# Throttle-valve step on an argon sputtering chamber: recovering throughput, pumping speed and valve slope

I have one pressure record after a valve step and want three numbers from it: the gas throughput $Q$, the pumping speed $S_0$ at the working point, and the slope $S'$ of pumping speed against valve position. From these follow the gain and time constant that a pressure controller meets.

## Model and conventions

The chamber has volume $V$ and uniform pressure $P$. Throughput is counted in pressure times volume per time, at a fixed gas temperature. The effective pumping speed $S$, with pump and throttle taken together, depends on the valve position $x$ and not on $P$. I count $x$ in percent of full travel, with opening positive. Then

$$V\frac{dP}{dt}=Q-S(x)P .$$

$Q$ is constant, and the gauge follows the pressure without lag. The control loop is open during the record. Before the step $x=x_0$, $S=S_0$ and $P=P_0=Q/S_0$. At $t=0$ the valve moves by $\Delta x$ and stays there, with $S=S_1$. Over the step I take $S(x)$ as linear, so $S_1=S_0+S'\Delta x$.

For a small valve displacement $\xi$ and pressure deviation $p$, dropping products of the two gives

$$V\dot p=-S_0p-P_0S'\xi .$$

With $\xi$ held, $p=K\xi\,(1-e^{-t/\tau_0})$, where

$$K=-\frac{QS'}{S_0^2},\qquad \tau_0=\frac{V}{S_0},\qquad g\equiv\frac{K}{\tau_0}=-\frac{P_0S'}{V}.$$

The ratio $g$ is the initial pressure slope per unit valve step.

## The record

These values are made for the exercise and rounded as data are. The volume is 100 L with standard uncertainty 1 L, and the step is $\Delta x=$ 4 percent of travel.

| Quantity | Time after step command (s) | Pressure (Pa) |
|---|---:|---:|
| plateau before, $P_0$ | – | 0.5001 |
| reading $y_1$ | 0.2 | 0.4686 |
| reading $y_2$ | 0.4 | 0.4483 |
| reading $y_3$ | 0.6 | 0.4369 |
| reading $y_4$ | 0.8 | 0.4285 |
| plateau after, $P_1$ | – | 0.4165 |

Standard uncertainties, rounding included, are $\sigma_y=$ 0.0005 Pa for each single reading and $\sigma_P=$ 0.0002 Pa for each plateau average. The instant at which the valve really moves is uncertain by $\sigma_t=$ 0.005 s, a shift common to all four times. I take all these errors as independent, with zero mean.

## What the record can fix

After the step $S_1$ is constant, so the equation is linear in $P$ and its solution holds for a step of any size:

$$P(t)=P_1+D\,e^{-kt},\qquad P_1=\frac{Q}{S_1},\quad D=P_0-P_1,\quad k=\frac{S_1}{V}.$$

The curve has three parameters, $P_0$, $P_1$ and $k$. The physical model has four: $Q$, $S_0$, $S_1$ and $V$. Multiplying all four by one factor leaves the differential equation unchanged, so pressures alone cannot fix that factor. The known volume does. Inverting,

$$S_1=Vk,\qquad Q=VkP_1,\qquad S_0=Vk\frac{P_1}{P_0},\qquad S'=\frac{VkD}{P_0\,\Delta x}.$$

I must not read the small-signal quantities straight off the curve. The observed decay time is $1/k=V/S_1$, which belongs to the new valve position. At the old one,

$$\tau_0=\frac{P_0}{P_1}\,\frac1k,\qquad K=-\frac{P_0}{P_1}\,\frac{D}{\Delta x}.$$

Both carry the same factor $P_0/P_1$, so it cancels in the ratio:

$$g=-\frac{kD}{\Delta x}.$$

The initial slope of the finite step, divided by $\Delta x$, is therefore the small-signal $g$ under the linear $S(x)$. Neither $K$, $\tau_0$ nor $g$ needs the volume.

## Fitting the decay rate

I hold the plateaus at their averages and choose $k$ to minimise $\sum_i(y_i-P_1-De^{-kt_i})^2$. With $u_i=e^{-kt_i}$, setting the derivative to zero gives

$$\sum_i t_iu_i\,(y_i-P_1-Du_i)=0 .$$

The root is $k=$ 2.39 s⁻¹, so the observed decay time is 0.419 s. The root-mean-square residual is 3.7 × 10⁻⁴ Pa, below $\sigma_y$, so the four readings give me no reason to reject the exponential.

Fitting the decay rate, with the plateaus held at $P_0=$ 0.5001 Pa and $P_1=$ 0.4165 Pa, gives the exponential plotted here with the four readings. The second curve is the small-signal response $P_0+K\Delta x\,(1-e^{-t/\tau_0})$ for the same step of 4 percent of travel, with $K$ and $\tau_0$ from the record. Both curves start with the same slope, but the small-signal one settles more slowly and to a lower pressure, 0.3997 Pa.

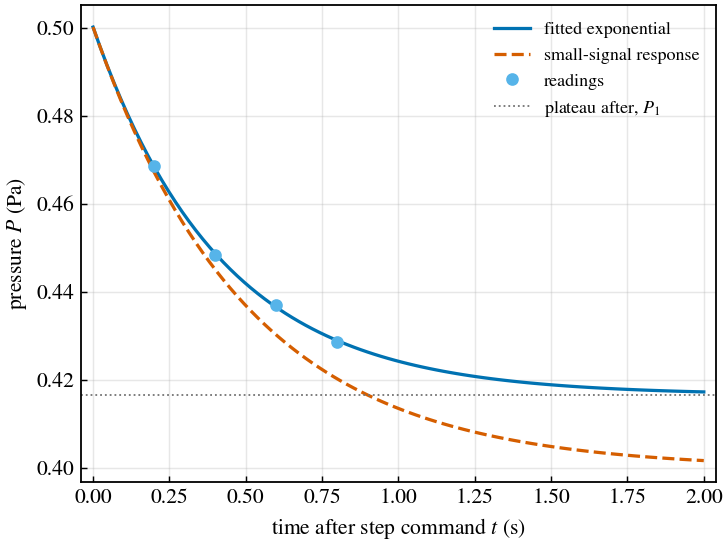

## How data errors reach $k$

I linearise about error-free data. There every bracket in the last equation vanishes, so varying the prefactor $t_iu_i$ contributes nothing at first order. What remains is

$$\sum_i t_iu_i\left[\delta y_i-u_i\,\delta P_0-(1-u_i)\,\delta P_1+D\,t_iu_i\,\delta k\right]=0 .$$

Define

$$A=\sum_i t_i^2u_i^2,\qquad B=\sum_i t_iu_i^2,\qquad C=\sum_i t_iu_i .$$

If the valve moves late by $\delta t$, each reading is higher by $\delta y_i=Dku_i\,\delta t$. Adding this to the reading errors and solving,

$$\delta k=\frac{-\sum_i t_iu_i\,\delta y_i+B\,\delta P_0+(C-B)\,\delta P_1}{DA}-k\frac BA\,\delta t .$$

The signs make sense to me. Readings that are too high make the decay look slow, and so does a late valve. A plateau entered too high raises the model curve, and the fit answers with a larger $k$.

The relative contributions to the standard uncertainty of $k$ are:

| Source | Expression | Contribution (percent) |
|---|---|---:|
| single readings | $\sigma_y/(kD\sqrt A)$ | 0.92 |
| plateau before | $B\sigma_P/(kDA)$ | 0.26 |
| plateau after | $(C-B)\sigma_P/(kDA)$ | 0.48 |
| valve timing | $B\sigma_t/A$ | 1.3 |
| quadratic sum | | 1.7 |

Timing is the largest entry.

## How they reach the physical parameters

The plateaus enter twice, once through $k$ and once explicitly. Adding the uncertainty of $k$ to that of $P_0$ and $P_1$ as if they were independent would be wrong. I therefore collect the coefficient of each raw error before squaring. Let

$$b_0=\frac{B}{kDA},\qquad b_1=\frac{C-B}{kDA},\qquad r^2=\frac{\sigma_y^2}{k^2D^2A}+\frac{B^2\sigma_t^2}{A^2}.$$

For a quantity $X$ whose logarithm varies as

$$\frac{\delta X}{X}=a\frac{\delta k}{k}+\alpha_0\,\delta P_0+\alpha_1\,\delta P_1+v\frac{\delta V}{V},$$

the independent errors give

$$\left(\frac{\sigma_X}{X}\right)^2=a^2r^2+\left[(ab_0+\alpha_0)^2+(ab_1+\alpha_1)^2\right]\sigma_P^2+v^2\left(\frac{\sigma_V}{V}\right)^2 .$$

Differentiating the logarithms of the inversion formulas supplies the coefficients:

| $X$ | $a$ | $\alpha_0$ | $\alpha_1$ | $v$ |
|---|---:|---:|---:|---:|
| $Q$ | 1 | 0 | $1/P_1$ | 1 |
| $S_0$ | 1 | $-1/P_0$ | $1/P_1$ | 1 |
| $S'$ | 1 | $1/D-1/P_0$ | $-1/D$ | 1 |
| $K$ | 0 | $1/D+1/P_0$ | $-1/D-1/P_1$ | 0 |
| $\tau_0$ | −1 | $1/P_0$ | $-1/P_1$ | 0 |
| $g$ | 1 | $1/D$ | $-1/D$ | 0 |

## Result

| Parameter | Value | Standard uncertainty | Unit |
|---|---:|---:|---|
| $Q$ | 0.0995 | 0.0019 | Pa m³/s |
| $S_0$ | 199 | 3.9 | L/s |
| $S'$ | 9.98 | 0.19 | L/s per percent of travel |
| $K$ | −0.0251 | 1.0 × 10⁻⁴ | Pa per percent of travel |
| $\tau_0$ | 0.503 | 0.0084 | s |
| $g$ | −0.0499 | 8.3 × 10⁻⁴ | Pa/s per percent of travel |

The gain has the smallest relative uncertainty of the six, 0.40 percent, because it rests on the two plateaus alone and escapes the timing error.

For the controller, suppose the valve opens by $G\,p$ in response to an excess pressure $p$, without delay. Putting $\xi=Gp$ into the small-signal equation gives the closed-loop decay rate

$$\frac1{\tau_0}+G\,|g| .$$

Doubling the open-loop rate takes $G=1/(\tau_0|g|)=1/|K|$, here 39.8 percent of travel per Pa.

## Gauge faults and curvature

**Scale.** If the gauge multiplies every pressure by $1+\epsilon$, the normalised readings $(y_i-P_1)/D$ do not change, and neither does $k$. Then $S_0$, $S'$ and $\tau_0$ are untouched, while $Q$, $K$ and $g$ are multiplied by $1+\epsilon$.

**Offset.** If the gauge adds $b$ to every pressure, $D$ and $k$ stay the same. The error formula agrees, since its pressure coefficients add up to $-C+B+(C-B)=0$. So $g$ is unaffected, whereas to first order $S_0$ changes by the fraction $bD/(P_0P_1)$ and $Q$ by $b/P_1$.

**Curvature.** If $S(x)$ has a quadratic term, the record returns the secant slope $S'+\tfrac12S''\Delta x$ in place of $S'$. A mirrored step from the same $x_0$ returns $S'-\tfrac12S''\Delta x$, and the mean of the two is $S'$.

## When I would read next time

Suppose I could take one transient reading, at time $t$, with the plateau errors set aside. Then $A=t^2u^2$ and $B=tu^2$. With $\theta=kt$,

$$\left(\frac{\sigma_k}{k}\right)^2=\frac{(\sigma_y/D)^2e^{2\theta}+(k\sigma_t)^2}{\theta^2}.$$

Setting the derivative with respect to $\theta$ to zero gives

$$(\theta-1)\,e^{2\theta}=\left(\frac{k\sigma_tD}{\sigma_y}\right)^2 .$$

Without timing error the best moment is $\theta=1$, one decay time after the step. Timing error pushes it later, because a fixed shift matters less against a longer interval. With the present uncertainties $\theta=$ 1.30, which puts the reading at 0.543 s.